Question: Is there a hand-solvable model of the effective-medium energy of hydrogen in a metal?

I want to compare the heat of solution of hydrogen in several candidate metals for a wiring line. Effective-medium theory replaces the host around the H atom by a uniform electron gas of density n̄. This n̄ is the host density averaged over the electrostatic potential that the atom induces. The slope of the energy with density is said to be (2πe²/3) ∫ r² Δn(r) d³r. Can I see both statements at work in a model small enough to solve on paper, and also see what is lost at second order?

Answer:

Yes. A model with a single unknown length, the radius of a screening ball, is enough. I first derive the general statement and then solve the model independently of it.

CONVENTIONS

Gaussian units, with e > 0. For numbers in SI, read e² as e²/(4πε₀). Nuclei are static and the temperature is zero. The embedding energy is

ΔE = E(host + atom) − E(host) − E(free atom).

The heat of solution per H atom is ΔE + D/2, where D is the energy that splits H₂ into two atoms. D is the same for every host, so differences in heat of solution between hosts are differences in ΔE.

THE GENERAL STATEMENT

Let the host be a fixed positive background of number density n(r), neutralised by electrons in their ground state. An added atom of nuclear charge Z changes the electron density by Δn(r) and the electrostatic potential by Δφ(r). Assume that screening is complete beyond a finite distance.

Now change the background by a small δn(r) and add δN = ∫ δn d³r electrons. The electrons were in their ground state, so their rearrangement costs nothing to first order, and the energy changes by e ∫ φ δn d³r + μ δN. The chemical potential μ can be read off far from the atom, where nothing has changed. It therefore cancels when the host without the atom is subtracted:

(1) δ(ΔE) = e ∫ Δφ δn d³r.

For a uniform δn this gives dΔE_hom/dn = e ∫ Δφ d³r. Poisson's equation is ∇²Δφ = −4πe[Zδ(r) − Δn]. Multiply it by r², integrate by parts and use ∇²r² = 6:

(2) dΔE_hom/dn = e ∫ Δφ d³r = (2πe²/3) ∫ r² Δn d³r.

For a host that departs weakly from a uniform density, (1) and (2) combine into

(3) ΔE = ΔE_hom(n̄) + second order, with n̄ = ∫ Δφ n(r) d³r / ∫ Δφ d³r,

where Δφ is taken from the uniform host. The density in (3) is that of the background. In the model below the host electrons have the same density at every point, so n̄ is also the average of the host electron density.

THE MODEL

Electrons cost no energy of their own, but their density cannot exceed a ceiling n_m. All energy is then electrostatic. A host with n(r) ≤ n_m is neutral at every point and has energy zero.

Add a proton (Z = 1) and one electron, and leave out the proton's self-energy. Electrons fill a ball around the proton up to n_m, and the ball ends where it is neutral. Inside, the enclosed charge is positive, so φ > 0; outside, φ = 0. The ball is already full, so any other allowed distribution with the same number of electrons either takes electrons out of the region φ > 0, which costs energy, or rearranges only those outside, where φ = 0. In both cases the field energy of the difference adds a positive term. The ball is therefore the ground state.

UNIFORM HOST, SOLVED EXACTLY

Inside the ball Δn = n_m − n, so neutrality reads (4π/3)(n_m − n)R³ = 1. With R₀ the radius at n = 0 (the free atom),

R = R₀ (1 − n/n_m)^(−1/3), n_m = 3/(4πR₀³).

The proton attracts the ball with energy −3e²/(2R), and the ball repels itself with 3e²/(5R). The sum is −9e²/(10R), so

ΔE_hom(n) = (9e²/10)(1/R₀ − 1/R).

Left side of (2): neutrality gives dR/dn = 4πR⁴/9, hence dΔE_hom/dn = (9e²/10)(1/R²)(4πR⁴/9) = (2π/5)e²R².

Right side of (2): a uniform ball holding one electron has ∫ r² Δn d³r = 3R²/5, hence (2πe²/3)(3R²/5) = (2π/5)e²R².

The two agree at every n below n_m, although Δn itself changes with n.

NON-UNIFORM HOST, SOLVED EXACTLY

Put the atom at a density minimum:

n(r) = n_c + κ (n_m − n_c) r²/R²,

where R is the uniform-host radius at density n_c. This form is needed only inside the ball; beyond it, any density between 0 and n_m will do. Let the ball now end at sR. Neutrality becomes s³ − (3/5)κs⁵ = 1, or

κ = 5(s³ − 1)/(3s⁵).

The density stays below n_m inside the ball if s³ < 5/2. With q(x) = x³ − (3/5)κx⁵ for the number of excess electrons within radius xR, the energy is

E = (e²/R) ∫₀ˢ (q − 1)(dq/dx) dx/x
  = (e²/R) [4s⁵/315 − 55s²/252 − 25/(36s)].

At s = 1 the bracket is −9/10, as it must be. Expanding in κ gives

E = (e²/R) [−9/10 + 9κ/140 + κ²/50 + …].

Now the prediction of (3). In the uniform host

Δφ = e[1/r − 3/(2R) + r²/(2R³)] for r < R,

and the average of r² with this weight is 3R²/14. Hence n̄ = n_c + (3/14)κ(n_m − n_c), and the uniform-host energy at n̄ is

−(9e²/10R)(1 − 3κ/14)^(1/3) = (e²/R) [−9/10 + 9κ/140 + 9κ²/1960 + …].

The first-order terms are identical. The first discrepancy is 0.0154 κ²e²/R, and it has a positive sign: to this order, effective-medium theory puts the energy too low in this model.

NUMBERS

Take an assumed free-atom radius R₀ = 0.1 nm, which gives n_m = 239 nm⁻³. Three model metals with assumed uniform densities give:

n = 20 nm⁻³: R = 0.1030 nm, ΔE_hom = 0.373 eV, slope = 19.2 meV nm³
n = 40 nm⁻³: R = 0.1063 nm, ΔE_hom = 0.768 eV, slope = 20.4 meV nm³
n = 60 nm⁻³: R = 0.1101 nm, ΔE_hom = 1.19 eV, slope = 21.9 meV nm³

As a check, the energy difference between the first two metals divided by their density difference is 19.8 meV nm³, which lies between their two slopes.

For the non-uniform host, take the second density as n_c and an assumed s = 1.02. Then κ = 0.0924, and the host density rises to 58.4 nm⁻³ at r = R. The average is n̄ = 43.9 nm⁻³. The three energies to compare are:

exact ΔE: 0.8514 eV
ΔE_hom(n̄): 0.8495 eV
ΔE_hom(n_c), without averaging: 0.7685 eV

The averaged density misses the exact result by 1.9 meV, the density at the nucleus by 83 meV.

How well does the averaged density hold up as the host becomes less uniform? The plot shows the three energies against s, which grows with κ, at fixed R₀ = 0.1 nm and n_c = 40 nm⁻³. ΔE_hom(n̄) follows the exact energy closely at first and then falls increasingly below it, but it stays much closer than ΔE_hom(n_c), which does not respond to the non-uniformity at all.

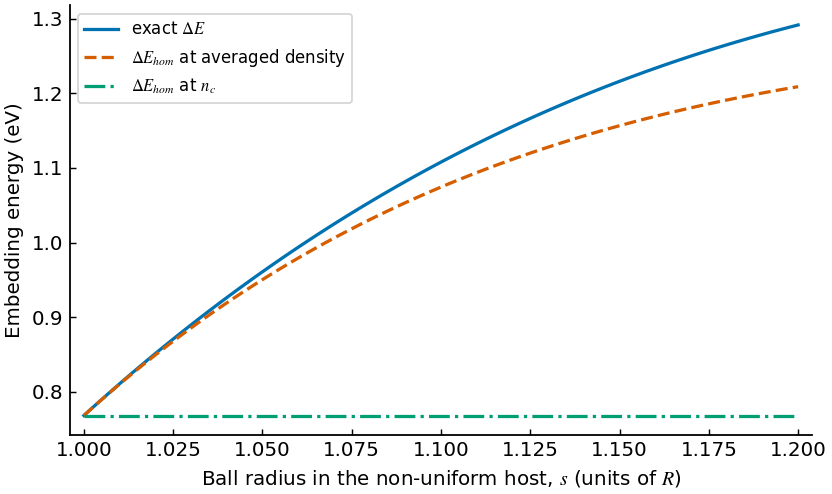

WHAT THIS MEANS FOR YOUR SERIES

The slope (2π/5)e²R² is positive, so within this model the heat of solution rises with n̄ from metal to metal. R also grows with n, so equal steps in n̄ cost more and more energy. From the first to the second model metal the heat of solution rises by 0.396 eV per H atom, and from the second to the third by 0.424 eV.